Dear colleague,

In first-order thermodynamic perturbation theory (TPT1), your mixture of two-patch and three-patch colloids has a gas--liquid critical point whose density goes to zero as the mean valence $f$ tends to two. I derive this from a small model that can be solved in closed form, compare it with the hard-sphere theory, and evaluate both at your $f=2.1$.

Let $\rho_2$ and $\rho_3$ be the number densities of the two species, $\rho=\rho_2+\rho_3$ and $f=(2\rho_2+3\rho_3)/\rho$. Then $\delta=f-2=\rho_3/\rho$ is the fraction of three-patch particles. Both species are spheres of volume $v$, the packing fraction is $\eta=v\rho$, and $\beta=1/kT$. The solvent is a structureless background, so $P$ is the osmotic pressure. All patches are alike, and any two can form a bond of energy $-\epsilon$, with $\epsilon>0$ independent of temperature. I take the premises of TPT1: the phases are homogeneous fluids, a patch holds at most one bond, bonds form independently, and closed loops of bonds are left out. Until the last step I also hold $\delta$ at the same value in every phase, so that the mixture acts as a one-component fluid.

The strength of a bond is
\begin{equation}
\Delta=v_b\left(e^{\beta\epsilon}-1\right),
\label{eq:Delta}
\end{equation}
where $v_b$ is the volume of relative positions in which a given pair of patches is bonded, averaged over the orientations of both particles.

The small model keeps this density-independent $\Delta$ and represents all repulsion by one constant $B>0$. Wertheim's free energy per volume, $a$, is then
\begin{equation}
\beta a=\sum_{i=2,3}\rho_i\left[\ln(\rho_i\Lambda_i^3)-1\right]+B\rho^2+f\rho\left(\ln X-\frac{X}{2}+\frac12\right),
\label{eq:a}
\end{equation}
where the lengths $\Lambda_i$ do not depend on density. The fraction $X$ of unbonded patches obeys the law of mass action, $1-X=f\rho\Delta X^2$, whose positive root is
\begin{equation}
X=\frac{2s}{1+s},\qquad s=(1+4f\rho\Delta)^{-1/2}.
\label{eq:X}
\end{equation}
Mass action also gives $\rho\,\partial X/\partial\rho=-X(1-X)/(2-X)$. With this, $P=\rho\,\partial a/\partial\rho-a$ becomes
\begin{equation}
\beta P=\rho-\frac{f\rho}{2}(1-X)+B\rho^2
=-\frac{\delta\rho}{2}+\frac{\sqrt{1+4f\rho\Delta}-1}{4\Delta}+B\rho^2 .
\label{eq:P}
\end{equation}
In the last form, the first term is minus half the density of three-patch particles, and the second, equal to $f\rho X/2$, is half the density of free patches. Branch points lower the pressure, while free ends and repulsion raise it.

To find the critical point I differentiate twice, using $\partial s/\partial\rho=-2f\Delta s^3$:
\begin{equation}
\frac{\partial\beta P}{\partial\rho}=-\frac{\delta}{2}+\frac{fs}{2}+2B\rho,\qquad
\frac{\partial^2\beta P}{\partial\rho^2}=2B-f^2\Delta s^3 .
\label{eq:slope}
\end{equation}
For $f\le2$ the slope is positive at every density and temperature, so condensation needs $f>2$. For $\delta>0$ the slope is convex in $\rho$ and, at each $\rho>0$, decreases with $\Delta$. Its lowest value goes from $1$ at $\Delta=0$ to $-\delta/2$ as $\Delta\to\infty$, and so passes through zero once, at the critical strength $\Delta_c$.

There both derivatives vanish. The second gives $\Delta=2B/(f^2s^3)$, and the definition of $s$ then gives $2B\rho=fs(1-s^2)/4$. Putting this into the first leaves a cubic,
\begin{equation}
3s-s^3=\frac{2\delta}{f}.
\label{eq:cubic}
\end{equation}
Its left side rises monotonically from $0$ to $2$ on $0<s<1$, so there is one root in that interval. The substitution $s=2\sin\theta$ turns the left side into $2\sin3\theta$, and the critical point follows in closed form:
\begin{equation}
s_c=2\sin\left(\frac13\arcsin\frac{\delta}{f}\right),
\label{eq:sc}
\end{equation}
\begin{equation}
\rho_c=\frac{fs_c(1-s_c^2)}{8B},\qquad
X_c=\frac{2s_c}{1+s_c},\qquad
\Delta_c=\frac{2B}{f^2s_c^3}.
\label{eq:crit}
\end{equation}
By Eq.~\eqref{eq:Delta}, the critical temperature is $kT_c=\epsilon/\ln(1+\Delta_c/v_b)$.

As $\delta\to0$, $s_c=\delta/3+O(\delta^2)$, so that to leading order
\begin{equation}
\rho_c=\frac{\delta}{12B},\qquad
X_c=\frac{2\delta}{3},\qquad
\Delta_c=\frac{27B}{2\delta^3},
\label{eq:limit}
\end{equation}
and
\begin{equation}
\frac{\epsilon}{kT_c}=3\ln\frac1\delta+\ln\frac{27B}{2v_b}+O(\delta).
\label{eq:Tc}
\end{equation}
The critical density and the fraction of free patches vanish linearly in $f-2$, while $kT_c$ falls asymptotically as $\epsilon/[3\ln(1/(f-2))]$. The liquid itself empties too. For $\Delta\to\infty$ the pressure maximum on the gas side of Eq.~\eqref{eq:P} tends to zero, and the coexistence pressure with it. The coexisting liquid then sits at the positive zero of $-\delta\rho/2+B\rho^2$, which is $\rho=\delta/(2B)$.

The general statement for hard spheres fixes $B$. I take the Carnahan--Starling compressibility factor and contact value,
\begin{equation}
Z=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3},\qquad
g=\frac{1-\eta/2}{(1-\eta)^3},
\label{eq:CS}
\end{equation}
and suppose the bond so short that the pair distribution equals $g$ throughout the bonding volume. The hard-sphere excess free energy replaces $B\rho^2$ in Eq.~\eqref{eq:a}, and $\Delta g$ replaces $\Delta$ in the law of mass action. The pressure becomes
\begin{equation}
\beta P=\rho Z-\frac{f\rho}{2}(1-X)\left(1+\eta\,\frac{d\ln g}{d\eta}\right).
\label{eq:HS}
\end{equation}
Now let $\delta\to0$ with strong bonding, taking $\eta$ of order $\delta$ and $\Delta$ of order $v/\delta^3$. Then $X=(2\rho\Delta)^{-1/2}[1+O(\delta)]$ is of order $\delta$, while $Z=1+4\eta+O(\eta^2)$ and $\eta\,d\ln g/d\eta=5\eta/2+O(\eta^2)$. Collecting the terms of order $\delta^2/v$ gives
\begin{equation}
\beta P=-\frac{(f-2)\rho}{2}+\left(\frac{\rho}{2\Delta}\right)^{1/2}+B\rho^2+O(\delta^3/v),
\qquad B=4v-\frac{5v}{2}=\frac{3v}{2}.
\label{eq:general}
\end{equation}
The coefficient $B$ is smaller than the hard-sphere second virial coefficient $4v$ because compression raises $g$ and so lowers the bonding free energy.

The middle term of Eq.~\eqref{eq:general} equals $\rho X$ to this order. Zero curvature requires $X=8B\rho$, and zero slope then requires $6B\rho=\delta/2$. These conditions reproduce Eq.~\eqref{eq:limit}. With $B=3v/2$, the small model therefore has the same limit as the hard-sphere theory, namely $\eta_c=\delta/18$ and $\Delta_c=81v/(4\delta^3)$.

How far from $f=2$ does this linear law for the critical density hold? The figure shows $\eta_c$ against $f$, with the same composition in both phases, for the hard-sphere pressure of Eq.~\eqref{eq:HS}, for the closed form of Eq.~\eqref{eq:crit} with $B=3v/2$, and for the limit $\delta/18$. The three curves go to zero together and nearly coincide at your $f=2.1$; toward $f=3$ the small model stays close to the straight line, while the hard-sphere result falls further below it.

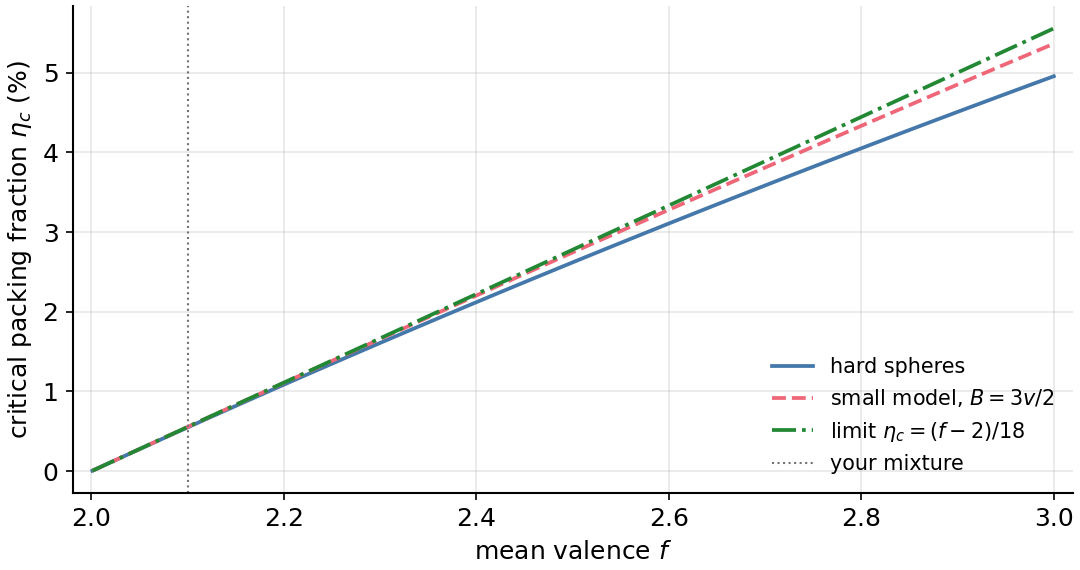

For the numbers I use $B=3v/2$ and an assumed bonding volume $v_b=0.001\,v$. This assumption enters the temperatures, which are thus those of the model; the other three rows do not depend on it. At $f=2.1$, Eq.~\eqref{eq:sc} gives $s_c=0.0318$. The hard-sphere column comes from setting the slope and curvature of Eq.~\eqref{eq:HS} to zero numerically, and each temperature is computed from the $\Delta_c$ of its column.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Small model, Eq.~\eqref{eq:crit} & Hard spheres, Eq.~\eqref{eq:HS} & Limit, Eq.~\eqref{eq:limit}\\
\hline
$\eta_c$ (\%) & 0.555 & 0.549 & 0.556\\
$X_c$ & 0.0616 & 0.0615 & 0.0667\\
$\ln(\Delta_c/v)$ & 9.964 & 9.962 & 9.916\\
$kT_c/\epsilon$ & 0.05927 & 0.05928 & 0.05944\\
\hline
\end{tabular}
\end{center}

The largest relative deviation from the hard-sphere theory in $\eta_c$, $X_c$ and $\Delta_c$ is 1.1\% for the closed form and 8.4\% for the limiting forms. At $f=2.01$ the hard-sphere values of these three quantities, divided by the limiting ones, are 0.999, 0.992 and 1.005. At your composition, the small model's liquid tends on cooling to a packing fraction of 3.33\%.

When you estimate $T_c$, keep the constant in Eq.~\eqref{eq:Tc}. It is 9.92 here, larger than $3\ln(1/\delta)=6.91$. The leading logarithm alone would give $kT_c/\epsilon=0.145$, more than twice the value in the table.

Finally, I lift the premise of fixed composition, since the two species in your sample may distribute themselves unequally between the phases. The chemical potentials from Eq.~\eqref{eq:a} satisfy $\beta(\mu_3-\mu_2)=\ln(\rho_3X/\rho_2)$ up to a term independent of the densities. At fixed $T$ and $\mu_3-\mu_2$, the Gibbs--Duhem relation reads $dP=\rho\,d\mu_2$, as for one component. The critical point of the mixture is therefore the horizontal inflection of $P(\rho)$ along a path of constant $X\delta/(1-\delta)$.

For small $\delta$ this path has $\delta\propto1/X\propto\rho^{1/2}$, so the first term of Eq.~\eqref{eq:general} varies as $\rho^{3/2}$. Zero slope and zero curvature now require
\begin{equation}
-\frac{3\delta}{4}+\frac{X}{2}+2B\rho=0,\qquad
-\frac{3\delta}{8}-\frac{X}{4}+2B\rho=0,
\label{eq:freecond}
\end{equation}
with the solution
\begin{equation}
\rho_c=\frac{\delta}{4B},\qquad X_c=\frac{\delta}{2},\qquad \Delta_c=\frac{8B}{\delta^3},
\label{eq:free}
\end{equation}
where $\delta$ is the composition at the critical point. For $f=2.1$ these limiting forms give $\eta_c=1.67$\% and $kT_c/\epsilon=0.06135$, to be set against the last column of the table. If your species can redistribute, the powers of $f-2$ and the leading logarithm in $T_c$ stay the same, and the limiting critical density is three times that at fixed composition.